## How do the RPA equations follow from the equation of motion, and why do they reproduce the ring sum?

**Question**

I know the random phase approximation (RPA) as the ring series $\chi=\chi_0+\chi_0v\chi_0+\dots$, but I also meet it as an eigenvalue problem for amplitudes $X$ and $Y$. How are the two connected in the following problem?

The two π electrons of ethylene are described by the Pariser–Parr–Pople Hamiltonian

$$H=-t\sum_\sigma(c^\dagger_{1\sigma}c_{2\sigma}+\text{h.c.})+U\sum_{\mu=1,2}n_{\mu\uparrow}n_{\mu\downarrow}+V(n_1-1)(n_2-1),$$

with assumed model parameters $t$ = 2.5 eV, $U$ = 11 eV, $V$ = 7 eV and an assumed bond length $d$ = 1.4 Å. The site orbitals are orthonormal and centred at $x=\pm d/2$. The nonzero two-electron integrals, in chemists' notation, are $(11|11)=(22|22)=U$ and $(11|22)=(22|11)=V$.

Starting from restricted Hartree–Fock, find in direct RPA:

- (a) the singlet excitation energy and its amplitudes;
- (b) the transition dipole;
- (c) the static polarisability along the bond, from the poles and from the rings.

**Answer**

Take real orbitals, with $i,j$ occupied and $a,b$ empty in the closed-shell Hartree–Fock determinant $|\Phi\rangle$. Frequencies $\omega$ are expressed as energies.

### 1. Equation of motion

Let $Q^\dagger|0\rangle$ be an eigenstate lying $\Omega$ above the ground state $|0\rangle$, with $Q|0\rangle=0$. Then $[H,Q^\dagger]|0\rangle=\Omega Q^\dagger|0\rangle$, while $\langle0|Q^\dagger$ and $\langle0|[H,Q^\dagger]$ vanish. For any operator $R$, therefore,

$$\langle0|[R,[H,Q^\dagger]]|0\rangle=\Omega\,\langle0|[R,Q^\dagger]|0\rangle .$$

Restrict $Q^\dagger$ to singlet particle–hole pairs:

$$Q^\dagger=\sum_{ia}\left(X_{ia}P^\dagger_{ia}-Y_{ia}P_{ia}\right),\qquad P^\dagger_{ia}=\frac1{\sqrt2}\sum_\sigma c^\dagger_{a\sigma}c_{i\sigma}.$$

The pairs obey

$$[P_{ia},P^\dagger_{jb}]=\tfrac12\sum_\sigma\left(\delta_{ab}c^\dagger_{i\sigma}c_{j\sigma}-\delta_{ij}c^\dagger_{b\sigma}c_{a\sigma}\right).$$

The **quasiboson approximation** replaces this commutator by its value in $|\Phi\rangle$, the bosonic $\delta_{ij}\delta_{ab}$, and evaluates the other commutators in $|\Phi\rangle$ too. Choosing $R=P_{ia}$ and $R=P^\dagger_{ia}$ gives

$$\begin{pmatrix}A&B\\-B&-A\end{pmatrix}\begin{pmatrix}X\\Y\end{pmatrix}=\Omega\begin{pmatrix}X\\Y\end{pmatrix},$$

and $\langle[Q,Q^\dagger]\rangle=1$ fixes $X^TX-Y^TY=1$. By the Slater–Condon rules, with orbital energies $\varepsilon$,

$$A_{ia,jb}=\langle\Phi|[P_{ia},[H,P^\dagger_{jb}]]|\Phi\rangle=(\varepsilon_a-\varepsilon_i)\delta_{ij}\delta_{ab}+2(ia|jb)-(ij|ab),$$

$$B_{ia,jb}=-\langle\Phi|[P_{ia},[H,P_{jb}]]|\Phi\rangle=2(ia|jb)-(ib|ja).$$

**Direct RPA** drops the last, exchange term of each matrix. With $D$ the diagonal matrix of the Hartree–Fock differences $\varepsilon_a-\varepsilon_i$ and $v_{ia,jb}=(ia|jb)$,

$$A=D+2v,\qquad B=2v.$$

### 2. Poles and residues

Assume $D$ positive definite and $v$ positive semidefinite. Adding and subtracting the two rows gives

$$(D+4v)(X+Y)=\Omega(X-Y),\qquad D(X-Y)=\Omega(X+Y).$$

The matrix $C=D^{1/2}(D+4v)D^{1/2}$ is then positive definite. With its orthonormal eigenvectors, $Cf_n=\Omega_n^2f_n$ and $\Omega_n>0$, the normalised solutions are

$$(X+Y)_n=\Omega_n^{-1/2}D^{1/2}f_n,\qquad (X-Y)_n=\Omega_n^{1/2}D^{-1/2}f_n.$$

The particle–hole part of the density is $\sqrt2\sum_{ia}\phi_i\phi_a(P_{ia}+P^\dagger_{ia})$. Its commutator with $Q^\dagger$ gives the transition density $\sqrt2\sum_{ia}\phi_i\phi_a(X+Y)_{ia}$. In the basis of products $\phi_i\phi_a$, the Lehmann representation of the density response to an added potential energy is thus

$$\chi(\omega)=\sum_n2(X+Y)_n(X+Y)_n^T\left[\frac1{\omega-\Omega_n}-\frac1{\omega+\Omega_n}\right]=4D^{1/2}(\omega^2-C)^{-1}D^{1/2},$$

with $\omega\to\omega+i0$ for the retarded function. Setting $v=0$ gives $\chi_0=4D(\omega^2-D^2)^{-1}$. Inverting $\chi$,

$$\chi^{-1}=\tfrac14D^{-1}(\omega^2-D^2)-v=\chi_0^{-1}-v .$$

This is the Dyson equation $\chi=\chi_0+\chi_0v\chi$, whose iteration is the ring series. **The direct RPA poles and residues therefore reproduce the ring-summed response.**

### 3. The ethylene model

Symmetry fixes the orbitals as $\phi_{i,a}=(\varphi_1\pm\varphi_2)/\sqrt2$, where $\varphi_\mu$ are the site orbitals. The Fock matrix has diagonal elements $U/2$ and off-diagonal elements $-t-V/2$. There is one pair, so $D$ and $v$ are numbers:

$$D=2t+V=12\ \text{eV},\qquad v=(ia|ia)=\frac{U-V}{2}=2\ \text{eV}.$$

**(a)** Here $A$ = 16 eV and $B$ = 4 eV, so

$$\Omega=\sqrt{A^2-B^2}=\sqrt{D(D+4v)}=15.49\ \text{eV}.$$

From $X+Y=\sqrt{D/\Omega}$ = 0.880 and $X-Y=\sqrt{\Omega/D}$ = 1.136,

$$X=1.008,\qquad Y=-0.128.$$

**(b)** The orbital matrix element is $|x_{ia}|=d/2$. With $e$ the elementary charge, the transition dipole has magnitude

$$\mu=\sqrt2\,e\,\frac d2\,(X+Y)=0.871\ e\,\text{Å}.$$

**(c)** A field $E$ along the bond adds the potential energy $eEx$, and the dipole operator is $-ex$. Hence $\alpha=-e^2(d/2)^2\chi(0)$. The poles give

$$\alpha=\frac{2\mu^2}{\Omega}=\frac{e^2d^2}{D+4v},\qquad \frac{\alpha}{4\pi\varepsilon_0}=1.41\ \text{Å}^3,$$

using $e^2/4\pi\varepsilon_0$ = 14.40 eV Å.

For the rings, the single bubble is $\chi_0(0)=-4/D$ = −0.333 eV⁻¹. Each further bubble multiplies it by $v\chi_0(0)$ = −0.667. This factor has magnitude below 1, so the series converges:

$$\chi(0)=-\frac4D\sum_{k=0}^\infty\left(-\frac{4v}{D}\right)^k=-\frac4{D+4v}=−0.200\ \text{eV}^{-1}.$$

It gives the same $\alpha/4\pi\varepsilon_0$ = 1.41 Å³, against 2.35 Å³ for the single bubble.

The truncated ring sums close in on the pole result from alternate sides as long as $4v<D$. The plot shows the static polarisability against $U$ at fixed $t$ = 2.5 eV and $V$ = 7 eV, so that $v$ varies while $D$ stays the same. Beyond $U=V+D/2$ = 13 eV the series diverges, whereas the pole result, which solves the Dyson equation, continues smoothly.

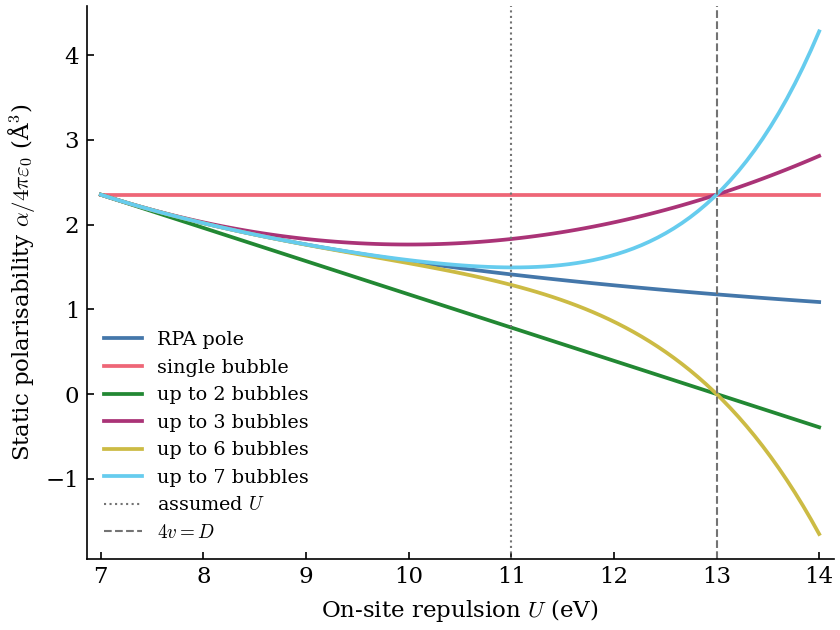

In this model the rings thus raise the pole from 12 eV to 15.5 eV, multiply its residue by $D/\Omega$ = 0.775, and multiply the static polarisability by $(D/\Omega)^2$ = 0.600.